\section{Collapse resistance of resist lines with soft sidewalls}

A resist line of width $w$ has a core of Young's modulus $E$ and, on each sidewall, a skin of depth $d$ and lower modulus $E_s$. In bending it acts as a uniform line of the same width with modulus
\begin{equation}
E_{\mathrm{eff}} = E_s + (E-E_s)\left(1-\frac{2d}{w}\right)^{3}, \qquad 0\le d\le \frac{w}{2}.
\label{eq:eeff}
\end{equation}
Let $h_c$ be the height above which a drying liquid pulls two neighbouring lines together. At fixed width, gap, Poisson's ratio and surface tension,
\begin{equation}
\frac{h_c(d)}{h_c(0)} = \left(\frac{E_{\mathrm{eff}}}{E}\right)^{1/4}.
\label{eq:ratio}
\end{equation}
Two derivations follow. The first balances forces and moments; the second works with energies.

\subsection{Model and conventions}

The line is a model of a metal-oxide resist in which the network forms by condensation, $2\,\mathrm{M{-}OH}\rightarrow \mathrm{M{-}O{-}M}+\mathrm{H_2O}$. The skin stands for edge material in which this reaction is incomplete. Its lower modulus, $E_s<E$, is a premise of the model.

The coordinate $x$ runs up the line from the clamped foot, $x=0$, to the top, $x=h$. The coordinate $z$ runs across the line from $-w/2$ to $w/2$, with $z$ positive towards the wet gap. The deflection $y(x)$ is positive in the same direction, and $Y=y(h)$ is the deflection of the top. Forces, moments and energies are given per unit length of line.

Two identical lines stand on either side of a gap of width $s$. Liquid fills this gap to the top, while the gaps on the outer sides have dried. The liquid wets the walls completely, so its contact angle is zero. If both tops move inwards by $Y$, the top opening is
\begin{equation}
g = s-2Y .
\label{eq:gap}
\end{equation}
The meniscus is a half cylinder of radius $g/2$. With surface tension $\gamma$, the Young--Laplace law puts the liquid below the gas pressure by
\begin{equation}
q = \frac{\gamma}{g/2} = \frac{2\gamma}{s-2Y}.
\label{eq:laplace}
\end{equation}
With gravity left out, the liquid pressure is uniform over the height. Each line therefore carries the uniform load $q$ towards the wet gap. The two lines have equal stiffness and equal load, so their deflections are equal, as equation \eqref{eq:gap} supposes.

\subsection{Route 1: stresses, moments and the deflection curve}

\textbf{Step 1: stress in the section.} The line is long, so the strain along its length is zero. The stress across its width is set to zero. If $\sigma_\ell$ is the stress along the length and $\sigma_x$ the stress along the height, Hooke's law for the length direction gives $\sigma_\ell=\nu\sigma_x$, where $\nu$ is Poisson's ratio, equal in core and skin. Hooke's law for the height direction then gives
\begin{equation}
\varepsilon_x=\frac{\sigma_x-\nu\sigma_\ell}{E(z)}
=\frac{1-\nu^2}{E(z)}\,\sigma_x .
\end{equation}
Here $E(z)$ equals $E$ in the core and $E_s$ in the skins.

Plane sections stay plane and normal to the line's axis. For small slopes the curvature is $\kappa=y''$. Bending towards positive $z$ compresses the wet side, so $\varepsilon_x=-\kappa z$. The modulus is even in $z$, hence the net axial force $\int\sigma_x\,dz$ vanishes and the neutral axis lies at $z=0$.

\textbf{Step 2: bending stiffness.} The moment carried by the section is
\begin{equation}
M=-\int_{-w/2}^{w/2}\sigma_x z\,dz=D\kappa,
\qquad
D=\frac{1}{1-\nu^2}\int_{-w/2}^{w/2}E(z)z^2\,dz .
\end{equation}
Write $a=w/2-d$ for the half-width of the core. Integration over the core and the two skins gives
\begin{align}
\int_{-w/2}^{w/2}E(z)z^2\,dz
&=\frac{2}{3}\left[E a^3+E_s\left(\frac{w^3}{8}-a^3\right)\right]\nonumber\\
&=\frac{w^3}{12}\left[E_s+(E-E_s)\left(1-\frac{2d}{w}\right)^3\right].
\end{align}
A uniform line has $D=Ew^3/[12(1-\nu^2)]$. The bracket therefore takes the place of $E$, which proves equation \eqref{eq:eeff}, and
\begin{equation}
D=\frac{E_{\mathrm{eff}}w^3}{12(1-\nu^2)}.
\label{eq:D}
\end{equation}

\textbf{Step 3: deflection under uniform load.} Let $V$ be the shear force that the part above $x$ exerts on the part below. Balance of a short element gives $V'=-q$ and $M'=-V$, so $M''=q$. With $M=Dy''$ and constant $D$,
\begin{equation}
D\,y''''=q .
\end{equation}
The clamped foot requires $y(0)=y'(0)=0$. The free top requires $y''(h)=y'''(h)=0$. Four integrations with these conditions yield
\begin{equation}
y(x)=\frac{q}{24D}\,x^2\left(x^2-4hx+6h^2\right),
\qquad
Y=\frac{qh^4}{8D}.
\label{eq:curve}
\end{equation}

\textbf{Step 4: loss of equilibrium.} The load depends on the deflection through equation \eqref{eq:laplace}. Its insertion into equation \eqref{eq:curve} gives
\begin{equation}
Y(s-2Y)=\frac{\gamma h^4}{4D},
\label{eq:balance}
\end{equation}
a quadratic equation with the roots
\begin{equation}
Y=\frac{s}{4}\left(1\mp\sqrt{1-\frac{2\gamma h^4}{Ds^2}}\right).
\label{eq:roots}
\end{equation}
If the load is raised slowly from zero, the lines start at $Y=0$ and follow the root with the minus sign. The roots meet at $Y=s/4$ when the square root vanishes. This fixes the pull-in height:
\begin{equation}
h_c=\left(\frac{Ds^2}{2\gamma}\right)^{1/4}
=\left[\frac{E_{\mathrm{eff}}\,w^3s^2}{24(1-\nu^2)\gamma}\right]^{1/4}.
\label{eq:hc}
\end{equation}
For $h>h_c$ the right side of equation \eqref{eq:balance} exceeds the left side at every $Y$ between $0$ and $s/2$. The deflection called for by the load then exceeds the actual deflection throughout the gap, and the lines close. Division of equation \eqref{eq:hc} by its value at $d=0$ gives equation \eqref{eq:ratio}.

\subsection{Route 2: strain energy and the potential of the pair}

\textbf{Step 1: energy of a strained layer.} Let $G$ be the shear modulus and $\lambda$ the Lam\'e constant of an isotropic layer. With zero strain along the length and zero shear, its strain-energy density is
\begin{equation}
u=\frac12\left[(\lambda+2G)(\varepsilon_x^2+\varepsilon_z^2)+2\lambda\,\varepsilon_x\varepsilon_z\right].
\end{equation}
The width is free to adjust, so $u$ is minimised over $\varepsilon_z$. The minimum lies at $\varepsilon_z=-\lambda\varepsilon_x/(\lambda+2G)$. With $G=E/[2(1+\nu)]$ and $\lambda=2G\nu/(1-2\nu)$,
\begin{equation}
u_{\min}=\frac{2G(\lambda+G)}{\lambda+2G}\,\varepsilon_x^2
=\frac{E}{2(1-\nu^2)}\,\varepsilon_x^2 .
\label{eq:umin}
\end{equation}
The skin obeys the same formula with $E_s$ in place of $E$.

\textbf{Step 2: superpose two uniform slabs.} Let the section have curvature $\kappa$ and mean axial strain $\varepsilon_0$, so that $\varepsilon_x=\varepsilon_0-\kappa z$. Since the modulus is even in $z$, the term in $\varepsilon_0\kappa$ integrates to zero, and the energy is least at $\varepsilon_0=0$. A uniform slab of width $b$ and modulus $E_b$ then stores
\begin{equation}
\frac{E_b\kappa^2}{2(1-\nu^2)}\int_{-b/2}^{b/2}z^2\,dz
=\frac{E_b\,b^3\kappa^2}{24(1-\nu^2)}
\end{equation}
per unit height. At given curvature, energy is linear in the modulus distribution. The real section can therefore be counted as a slab of modulus $E_s$ over the full width $w$, plus a surplus modulus $E-E_s$ over the core width $w-2d$. Their energies add to
\begin{equation}
\frac{\kappa^2}{24(1-\nu^2)}\left[E_sw^3+(E-E_s)(w-2d)^3\right]
=\frac{E_{\mathrm{eff}}w^3\kappa^2}{24(1-\nu^2)} .
\end{equation}
Division of the bracket by $w^3$ gives equation \eqref{eq:eeff} without a layer-by-layer stress balance. The energy per unit height is $D\kappa^2/2$, with $D$ as in equation \eqref{eq:D}.

\textbf{Step 3: compliance by Castigliano's theorem.} Add to the uniform load $q$ an auxiliary force $F$ at the top. Lever arms give the moment at height $x$ as $M=q(h-x)^2/2+F(h-x)$. The line is linearly elastic, so the energy expressed through the loads is
\begin{equation}
U=\int_0^h\frac{M^2}{2D}\,dx
=\frac{1}{2D}\left(\frac{q^2h^5}{20}+\frac{qFh^4}{4}+\frac{F^2h^3}{3}\right).
\label{eq:castigliano}
\end{equation}
The derivative with respect to $F$ is the top deflection. The derivative with respect to $q$ is the area $A=\int_0^h y\,dx$ swept by the line. At $F=0$,
\begin{equation}
Y=\frac{qh^4}{8D},\qquad
A=\frac{qh^5}{20D}=\frac{2hY}{5},\qquad
U=\frac{8DY^2}{5h^3}.
\end{equation}

\textbf{Step 4: potential of the pair.} The lines move along the family of shapes that uniform loads produce, labelled by $Y$. In a small step the liquid does work $q\,dA=(2h/5)\,q\,dY$ on each line. With $q$ from equation \eqref{eq:laplace}, the potential per line is
\begin{align}
P(Y)&=\frac{8DY^2}{5h^3}-\int_0^Y\frac{4h\gamma}{5(s-2Y')}\,dY'\nonumber\\
&=\frac{8DY^2}{5h^3}+\frac{2h\gamma}{5}\ln\left(1-\frac{2Y}{s}\right).
\label{eq:potential}
\end{align}
Equilibrium requires
\begin{equation}
P'(Y)=\frac{16DY}{5h^3}-\frac{4h\gamma}{5(s-2Y)}=0,
\qquad\text{so}\qquad
h^4=\frac{4D}{\gamma}\,Y(s-2Y).
\label{eq:branch}
\end{equation}
Insertion of this condition into the second derivative gives
\begin{equation}
P''(Y)=\frac{16D}{5h^3}\,\frac{s-4Y}{s-2Y}.
\end{equation}
The equilibrium is a minimum for $Y<s/4$ and a maximum for $s/4<Y<s/2$. Equation \eqref{eq:branch} gives a height that rises with $Y$ up to $s/4$ and falls beyond it. The minimum therefore disappears at $Y=s/4$, where
\begin{equation}
h_c^4=\frac{4D}{\gamma}\,\frac{s}{4}\,\frac{s}{2}=\frac{Ds^2}{2\gamma}.
\end{equation}
Since $D$ is proportional to $E_{\mathrm{eff}}$, equation \eqref{eq:ratio} follows again.

\subsection{What each route assumes}

\textbf{Premises of both routes.}
\begin{itemize}
\item Core and skins are isotropic, linearly elastic and perfectly bonded. They share one Poisson's ratio.
\item The skins are equally deep on both sides and uniform from foot to top. The foot is rigidly clamped.
\item The line is long, its slopes are small, and shear deformation is left out.
\item The meniscus stays at the tops while the lines move, so liquid can leave the narrowing gap.
\item The Laplace pressure is the whole load. Forces at the contact lines are left out, as are gravity and inertia.
\end{itemize}

\textbf{Premises of Route 1.} This route takes zero stress across the width and a linear strain profile, then balances forces at every height. It needs no potential for the liquid load. Collapse is identified with the absence of an equilibrium, and the choice of root rests on slow loading from the upright state.

\textbf{Premises of Route 2.} This route replaces the stress condition by a minimum of strain energy. Castigliano's theorem requires linear elasticity. The potential in equation \eqref{eq:potential} is defined along one family of shapes with both lines moving symmetrically, and its stability test refers to that motion.

\textbf{Where the fourth root comes from.} The exponent belongs to a load spread over the whole height. If the load were a force $F$ at the top that depended on the gap alone, equation \eqref{eq:castigliano} would give $Y=Fh^3/(3D)$. The critical height would then follow the cube root of $E_{\mathrm{eff}}$.

The omitted contact-line force can be compared with the pressure. At zero contact angle it pulls down on the wet face with strength $\gamma$, at a distance $w/2$ from the axis. The resulting moment $\gamma w/2$ deflects the top by $\gamma wh^2/(4D)$. The pressure on an upright line gives $\gamma h^4/(4Ds)$. The ratio of the two is
\begin{equation}
\frac{\gamma wh^2/(4D)}{\gamma h^4/(4Ds)}=\frac{ws}{h^2},
\label{eq:contact}
\end{equation}
so this bending contribution becomes small compared with the pressure term when $h^2\gg ws$.

\subsection{Worked model line}

Take assumed values throughout: $w=16$\,nm, $s=16$\,nm, $E=5$\,GPa, $E_s=1$\,GPa, $\nu=0.3$ and $\gamma=0.03$\,N/m. Equations \eqref{eq:eeff} and \eqref{eq:hc} give the following values for assumed skin depths.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & $E_{\mathrm{eff}}$ (GPa) & $h_c$ (nm) & loss of $h_c$ (\%)\\
\hline
0 & 5 & 53.2 & 0\\
1 & 3.68 & 49.3 & 7.38\\
2 & 2.69 & 45.5 & 14.4\\
3 & 1.98 & 42.2 & 20.7\\
\hline
\end{tabular}
\end{center}

A line of height 50\,nm shows what the loss means. Without skins it is below its pull-in height and comes to rest with its top displaced by 2.13\,nm, from equation \eqref{eq:roots}. With skins of 2\,nm it is above its pull-in height, and the pair closes.

Step 4 of Route 1, the loss of equilibrium, is plotted here as the height $h$ at which a top deflection $Y$ is in equilibrium, without skins and with skins of 2\,nm, for fixed $w=16$\,nm, $s=16$\,nm, $E=5$\,GPa, $E_s=1$\,GPa, $\nu=0.3$ and $\gamma=0.03$\,N/m. Each curve peaks at $h_c$, where the stable branch at $Y<s/4$ meets the unstable branch at $Y>s/4$. The horizontal line at 50\,nm cuts the curve without skins twice but passes above the curve with skins, so no equilibrium is left there.

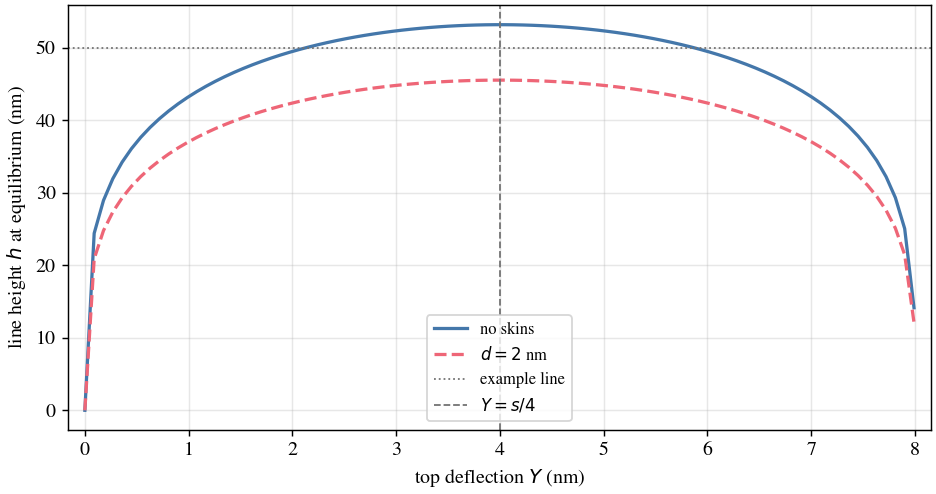

For the 2\,nm skins, the ratio in equation \eqref{eq:contact} is 0.123 at $h=h_c$. The slope of the top at pull-in, obtained from equation \eqref{eq:curve} with $Y=s/4$, is $s/(3h_c)=0.117$.

\subsection{Using the result}

\textbf{Thin skins.} Let $r=E_s/E$. To first order in $d/w$,
\begin{equation}
\frac{h_c(d)}{h_c(0)}\simeq 1-\frac32(1-r)\frac{d}{w}.
\end{equation}
The cube in equation \eqref{eq:eeff} contributes a factor 3, the two sidewalls a factor 2, and the fourth root a factor $1/4$.

\textbf{Averaging the modulus.} An average weighted by layer width is
\begin{equation}
E_{\mathrm{av}}=E_s+(E-E_s)\left(1-\frac{2d}{w}\right).
\end{equation}
For $0<d<w/2$ it exceeds $E_{\mathrm{eff}}$, because a number between zero and one is larger than its cube. With the 2\,nm skins it gives 4\,GPa instead of 2.69\,GPa. Bending weights each layer by $z^2$, so softness at the edge costs more stiffness than the same softness near the axis.

\textbf{Skin budget.} Suppose that a fraction $f$ of the original pull-in height must remain, with $r\le f^4\le1$. Equations \eqref{eq:eeff} and \eqref{eq:ratio} then allow a skin depth up to
\begin{equation}
d_{\max}=\frac{w}{2}\left[1-\left(\frac{f^4-r}{1-r}\right)^{1/3}\right].
\end{equation}
For the model line and a chosen $f=0.9$, the limit is 1.37\,nm on each sidewall.